\section*{Question}

\textbf{What threshold dose does a base quencher set in an electron-beam resist?}

I am setting up a model of a chemically amplified resist for mask writing with 100~keV electrons. The film contains a photoacid generator (PAG) at concentration $G_0$ and a conventional base quencher at concentration $Q_0$. For the acid produced I write $G_0[1-\exp(-CE)]$, where the dose $E$ is a charge per area, so $C$ has to be an area per charge.

If I divide the base concentration by the acid made per unit dose, I get a threshold $Q_0/(CG_0)$. But this stays finite when there is more base than generator, which cannot be right. What is the correct threshold, and when does my estimate hold? What does ``fast'' neutralisation mean quantitatively, and does it matter if some of the acid is neutralised while the writing is still going on? I would like a derivation from the beginning, with numbers at the end.

\section*{Answer}

For fast one-to-one neutralisation and $Q_0<G_0$, free acid first appears at
\begin{equation*}
E_{\mathrm{th}}=-\frac{1}{C}\ln\left(1-\frac{Q_0}{G_0}\right).
\end{equation*}
Your estimate is the limit of this for $Q_0\ll G_0$. It uses the initial rate of acid production and so leaves out the depletion of the generator. For $Q_0\ge G_0$ there is no finite threshold. The derivation has three parts: count the acid that the beam makes, find what survives the reaction with the base, and solve for the dose at which the surviving amount begins to differ from zero.

\subsection*{Premises and notation}

The dose $E$ is the magnitude of the incident charge per unit area, so $E/e$ electrons arrive per unit area, with $e$ the elementary charge. Concentrations are numbers of molecules per volume. I write $G$ for intact generator, $A$ for all the acid generated so far, $h$ for free acid and $q$ for unreacted base.

\begin{enumerate}
\item \textbf{Uniform film.} A large area is exposed uniformly. Concentrations are treated as continuous quantities with the same value throughout the film, so there are no diffusion fluxes. Before exposure $G=G_0$, $q=Q_0>0$ and $h=0$.

\item \textbf{Independent conversion.} Electrons arrive at independent random positions. An electron entering at lateral displacement $\boldsymbol{\rho}$ from an intact generator molecule converts it with probability $p(\boldsymbol{\rho})$, which includes the action of its secondary and backscattered electrons. The function $p$ is the same at every depth and is independent of the composition and of the dose already received. Each conversion yields one acid molecule, and conversion ends when the exposure ends.

\item \textbf{Conventional quencher.} The exposure neither destroys nor creates base. Acid and base are lost by no route other than their reaction with each other.

\item \textbf{One-to-one neutralisation.} One acid and one base molecule combine irreversibly into an inert salt, at the rate $khq$ per unit volume. The coefficient $k\ge0$ may vary in any way during writing and waiting. During the bake that follows, it is a positive constant.

\item \textbf{Fast neutralisation.} The bake time $t$ satisfies $kQ_0t\gg1$. The sharp threshold refers to the limit $kQ_0t\to\infty$, and Step 3 bounds the departure from that limit.
\end{enumerate}

\subsection*{Step 1: the acid yield and the meaning of $C$}

Take an exposed area $S$, large compared with the range of $p$, and a generator molecule well inside it. Averaged over its point of entry, one electron converts this molecule with probability $\sigma/S$, where
\begin{equation}
\sigma=\int p(\boldsymbol{\rho})\,\mathrm{d}^2\rho
\end{equation}
is an effective cross-section. The area receives $ES/e$ electrons. They act independently by premise 2, so the probabilities of escaping each one multiply, and the surviving fraction of generator is
\begin{equation}
\frac{G}{G_0}=\lim_{S\to\infty}\left(1-\frac{\sigma}{S}\right)^{ES/e}=\exp\left(-\frac{\sigma E}{e}\right).
\end{equation}
The limit follows on taking the logarithm, because $S\ln(1-\sigma/S)\to-\sigma$. Every molecule of generator that has gone has produced one acid, so $A=G_0-G$, or
\begin{equation}\label{eq:yield}
A(E)=G_0\left[1-\exp(-CE)\right],\qquad C=\frac{\sigma}{e}.
\end{equation}
Thus $C$ is a cross-section per electron charge, an area per charge as you expected, and $CE$ is dimensionless. The beam energy enters the model through $p$, and hence through the value of $C$.

Differentiating \eqref{eq:yield} gives
\begin{equation}\label{eq:rate}
\frac{\mathrm{d}A}{\mathrm{d}E}=CG_0\exp(-CE)=C\,(G_0-A).
\end{equation}
This is positive at every finite dose. So $A$ rises strictly from zero towards $G_0$, and each concentration $x$ with $0\le x<G_0$ is generated at one definite dose, which I call $D(x)$. Separating the variables in \eqref{eq:rate},
\begin{equation}\label{eq:inverse}
D(x)=\int_0^x\frac{\mathrm{d}A}{C\,(G_0-A)}=-\frac{1}{C}\ln\left(1-\frac{x}{G_0}\right).
\end{equation}
The integrand shows where the logarithm comes from: the dose needed for each further acid molecule is inversely proportional to the amount of generator still left.

\subsection*{Step 2: a balance that neutralisation does not change}

Let $\tau$ be the time since the start of the exposure. Premises 1, 3 and 4 give the rate equations
\begin{equation}\label{eq:kinetics}
\frac{\mathrm{d}h}{\mathrm{d}\tau}=\frac{\mathrm{d}A}{\mathrm{d}\tau}-khq,\qquad
\frac{\mathrm{d}q}{\mathrm{d}\tau}=-khq .
\end{equation}
The first is linear in $h$ with a non-negative source, so $h$ is positive once any dose has been delivered. The second gives $q=Q_0\exp\left(-\int_0^\tau kh\,\mathrm{d}\tau'\right)$, so $0<q\le Q_0$.

Subtract the second equation from the first. The reaction term cancels, since each event removes one molecule of each kind, and $h-q-A$ is constant. Its initial value is $-Q_0$. At every moment, therefore,
\begin{equation}\label{eq:balance}
h-q=A(E)-Q_0\equiv\Delta ,
\end{equation}
where $E$ is the dose delivered up to that moment. The coefficient $k$ has dropped out. Once the exposure is over, the excess $\Delta$ is fixed by the total dose, whatever the beam current was and however much neutralisation took place during writing.

\subsection*{Step 3: what survives the bake}

Equation \eqref{eq:balance} fixes the difference of $h$ and $q$. To find each of them, follow the smaller one, $r=\min(h,q)$. The larger one is then $r+|\Delta|$. If $\Delta\ge0$ the base is the smaller and $h=\Delta+r$; if $\Delta<0$ the acid is the smaller and $h=r$. Both cases are contained in
\begin{equation}\label{eq:split}
h=\max(\Delta,0)+r .
\end{equation}

Measure $t$ from the start of the bake, and call the value of $r$ at that moment $r_0$. By Step 2, $0<r_0\le Q_0$ for any positive dose. No acid is generated during the bake, so both equations \eqref{eq:kinetics} become
\begin{equation}
\frac{\mathrm{d}r}{\mathrm{d}t}=-k\,r\,\bigl(r+|\Delta|\bigr).
\end{equation}
The substitution $w=1/r$ makes this linear:
\begin{equation}\label{eq:linear}
\frac{\mathrm{d}w}{\mathrm{d}t}=k\,\bigl(1+|\Delta|\,w\bigr).
\end{equation}
For $\Delta\ne0$ the quantity $w+1/|\Delta|$ grows as $\exp(k|\Delta|t)$, and for $\Delta=0$ the solution is $w=1/r_0+kt$. Returning to $r$,
\begin{equation}\label{eq:residue}
r(t)=
\begin{cases}
\dfrac{r_0\,|\Delta|}{(r_0+|\Delta|)\exp(k|\Delta|t)-r_0}, & \Delta\ne0,\\[3ex]
\dfrac{r_0}{1+kr_0t}, & \Delta=0 .
\end{cases}
\end{equation}
In both cases $r\to0$ at long times. The decay is exponential when one partner is in excess. It goes as $1/t$ when the two are balanced, because then both run out together.

One bound covers all doses. Equation \eqref{eq:linear} implies $\mathrm{d}w/\mathrm{d}t\ge k$, so $w\ge1/r_0+kt\ge1/Q_0+kt$. Inverting this and using \eqref{eq:split},
\begin{equation}\label{eq:bound}
0\le h-\max(\Delta,0)\le\varepsilon,\qquad
\varepsilon=\frac{Q_0}{1+kQ_0t}.
\end{equation}
The upper bound is reached when $\Delta=0$ and no neutralisation precedes the bake, for then $r_0=Q_0$ in \eqref{eq:residue}.

This is the quantitative meaning of ``fast'': when $kQ_0t\gg1$, the free acid differs from $\max(\Delta,0)$ by a small fraction of $Q_0$, at most $1/(1+kQ_0t)$, at every dose. In the limit of premise 5,
\begin{equation}\label{eq:free}
h(E)=\max\Bigl\{G_0\bigl[1-\exp(-CE)\bigr]-Q_0,\;0\Bigr\}.
\end{equation}
The starting value $r_0$ does not appear here, so neutralisation during writing has no effect on the limiting result. At finite $kQ_0t$ a positive remainder $r$ survives at every positive dose, and the corner of \eqref{eq:free} is rounded within the bound \eqref{eq:bound}.

\subsection*{Step 4: the threshold}

According to \eqref{eq:free}, free acid remains when $A(E)>Q_0$ and is absent otherwise. Suppose first that $Q_0<G_0$. Since $A$ rises strictly from zero towards $G_0$, it crosses $Q_0$ once, at the dose $E_{\mathrm{th}}$ for which
\begin{equation}\label{eq:condition}
G_0\exp(-CE_{\mathrm{th}})=G_0-Q_0 .
\end{equation}
Dividing by $G_0$ and taking the logarithm gives the result,
\begin{equation}\label{eq:threshold}
\boxed{\,E_{\mathrm{th}}=D(Q_0)=-\frac{1}{C}\ln(1-f),\qquad f=\frac{Q_0}{G_0}<1 .\,}
\end{equation}
The logarithm is negative, so the threshold is positive. At fixed $C$ the two concentrations enter through the loading ratio $f$: doubling both leaves the threshold where it was.

As $f\to1$ the threshold diverges. At fixed $G_0$, each halving of the margin $G_0-Q_0$ adds $(\ln2)/C$ to it, as \eqref{eq:condition} shows. If $Q_0\ge G_0$, then $A(E)<G_0\le Q_0$ at every finite dose, $\Delta$ stays negative, and \eqref{eq:free} gives no free acid. This removes the contradiction you noticed.

\subsection*{Step 5: light loading}

Write your estimate as $E_{\mathrm{lin}}=Q_0/(CG_0)=f/C$. For $0<f<1$, integrating the geometric series term by term gives
\begin{equation}\label{eq:series}
-\ln(1-f)=\int_0^f\frac{\mathrm{d}u}{1-u}=\sum_{n=1}^{\infty}\frac{f^n}{n},
\end{equation}
and hence
\begin{equation}
E_{\mathrm{th}}=\frac{Q_0}{CG_0}\left(1+\frac{f}{2}+\frac{f^2}{3}+\cdots\right).
\end{equation}
The bracket tends to one as $f\to0$, so $E_{\mathrm{th}}/E_{\mathrm{lin}}\to1$ for light loading.

The same series bounds the error. All its terms are positive, so the bracket exceeds $1+f/2$. Replacing every denominator after the first term by 2 enlarges the sum and turns it into a geometric series. Therefore
\begin{equation}\label{eq:error}
\frac{f}{2}<\frac{E_{\mathrm{th}}}{E_{\mathrm{lin}}}-1<\frac{f}{2(1-f)} .
\end{equation}
Your estimate lies below the threshold for every loading in this range. To keep the relative excess in \eqref{eq:error} below a chosen tolerance $\eta$, it is sufficient that $f\le2\eta/(1+2\eta)$, which follows from setting the right-hand bound no larger than $\eta$.

\subsection*{Step 6: above the threshold}

For $E\ge E_{\mathrm{th}}$, equation \eqref{eq:free} reads $h=G_0-Q_0-G_0\exp(-CE)$. Split the exponential into a factor at the threshold and a factor for the remaining dose, and use \eqref{eq:condition} for the first:
\begin{equation}\label{eq:shifted}
h(E)=(G_0-Q_0)\Bigl\{1-\exp\bigl[-C(E-E_{\mathrm{th}})\bigr]\Bigr\}.
\end{equation}
This has the form of \eqref{eq:yield}. The quenched film yields the same free acid as a base-free film with generator concentration $G_0-Q_0$ whose dose is counted from $E_{\mathrm{th}}$. The free acid starts with slope $C(G_0-Q_0)$ and saturates at $G_0-Q_0$.

It follows that a process needing a finite concentration $h_*$ of free acid at the end of the bake needs more than the threshold dose. Let $\varepsilon<h_*<G_0-Q_0$, and let $E_*$ be a dose that gives $h=h_*$. By \eqref{eq:bound}, $\max(\Delta,0)$ is at least $h_*-\varepsilon$, which is positive, so $h_*-\varepsilon\le\Delta\le h_*$. Adding $Q_0$ and applying the increasing function $D$ of \eqref{eq:inverse},
\begin{equation}\label{eq:working}
D(Q_0+h_*-\varepsilon)\le E_*\le D(Q_0+h_*).
\end{equation}
Both ends lie above $E_{\mathrm{th}}$, and they merge in the fast limit. The width of this interval bounds the effect of the finite reaction rate on the required dose.

\subsection*{Step 7: additional base}

Suppose a basic contaminant adds a uniform concentration $\delta Q$ that obeys the same premises as the quencher, with $Q_0+\delta Q<G_0$. Then \eqref{eq:threshold} holds with $Q_0+\delta Q$ in place of $Q_0$, and the threshold rises by
\begin{equation}\label{eq:shift}
\delta E_{\mathrm{th}}=D(Q_0+\delta Q)-D(Q_0)=\frac{1}{C}\ln\frac{G_0-Q_0}{G_0-Q_0-\delta Q}.
\end{equation}
For a small addition the response is given by the derivatives
\begin{equation}\label{eq:sensitivity}
\frac{\partial E_{\mathrm{th}}}{\partial Q_0}=\frac{1}{C(G_0-Q_0)},\qquad
\frac{\partial\ln E_{\mathrm{th}}}{\partial\ln Q_0}=\frac{f}{(1-f)\,[-\ln(1-f)]}.
\end{equation}
The second exceeds one, because the series \eqref{eq:series} is smaller than $\sum_{n\ge1}f^n=f/(1-f)$. A given percentage of extra base thus raises the threshold by a larger percentage.

\subsection*{Numerical illustration}

Take a model mask resist exposed at 100~keV. All the following parameters are assumed, and the results belong to this model:
\begin{itemize}
\item exposure constant $C=0.005\ \mathrm{cm^2}/\mu\mathrm{C}$ at this beam energy;
\item generator $G_0=0.2\ \mathrm{nm^{-3}}$ and base $Q_0=0.05\ \mathrm{nm^{-3}}$;
\item neutralisation coefficient $k=10\ \mathrm{nm^3/s}$ during a bake of $t=600\ \mathrm{s}$;
\item required free acid $h_*=0.02\ \mathrm{nm^{-3}}$;
\item contaminant base, when present, $\delta Q=0.005\ \mathrm{nm^{-3}}$.
\end{itemize}

The cross-section is $\sigma=eC=0.0801\ \mathrm{nm^2}$ and the loading ratio is $f=0.25$. Equation \eqref{eq:threshold} gives
\begin{equation*}
E_{\mathrm{th}}=\frac{0.2877}{C}=57.5\ \mu\mathrm{C/cm^2},
\end{equation*}
which corresponds to 3.59 incident electrons per square nanometre.

Your estimate is $E_{\mathrm{lin}}=50\ \mu\mathrm{C/cm^2}$. The threshold exceeds it by 15.1\%, between the bounds of 12.5\% and 16.7\% from \eqref{eq:error}. At the dose $E_{\mathrm{lin}}$ the beam has generated $A=0.0442\ \mathrm{nm^{-3}}$ of acid, so 11.5\% of the base is still unreacted after complete neutralisation.

The threshold follows your estimate at light loading, then rises ever further above it and diverges as $f\to1$, where the estimate reaches only $1/C=200\ \mu\mathrm{C/cm^2}$. The figure shows both doses against the loading ratio $f=Q_0/G_0$ in the limit of fast neutralisation, with $C=0.005\ \mathrm{cm^2}/\mu\mathrm{C}$ held fixed. The vertical line marks the model resist, $f=0.25$.

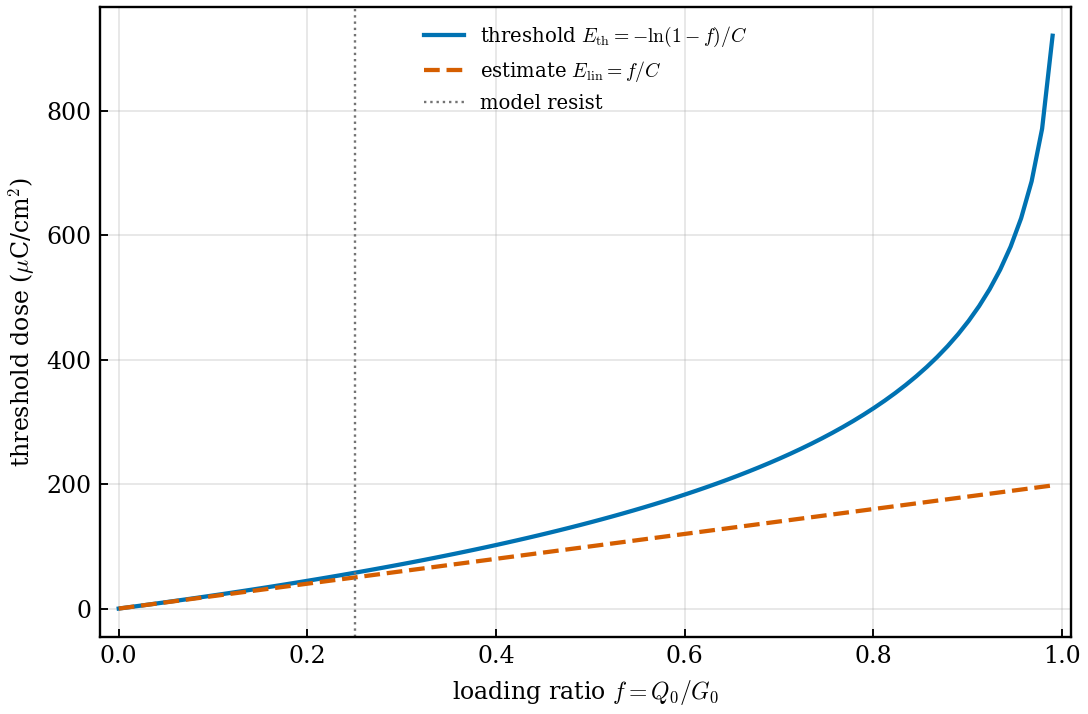

The bake has $kQ_0t=300$, so by \eqref{eq:bound} the free acid departs from the limiting curve \eqref{eq:free} by at most 0.332\% of $Q_0$. Equation \eqref{eq:working} then places the dose needed to reach $h_*$ between 85.90 and $86.16\ \mu\mathrm{C/cm^2}$.

Finally, the logarithmic sensitivity in \eqref{eq:sensitivity} is 1.16. The contaminant increases the base by 10\%, and by \eqref{eq:shift} it raises the threshold by $6.78\ \mu\mathrm{C/cm^2}$, or 11.8\%, to $64.3\ \mu\mathrm{C/cm^2}$.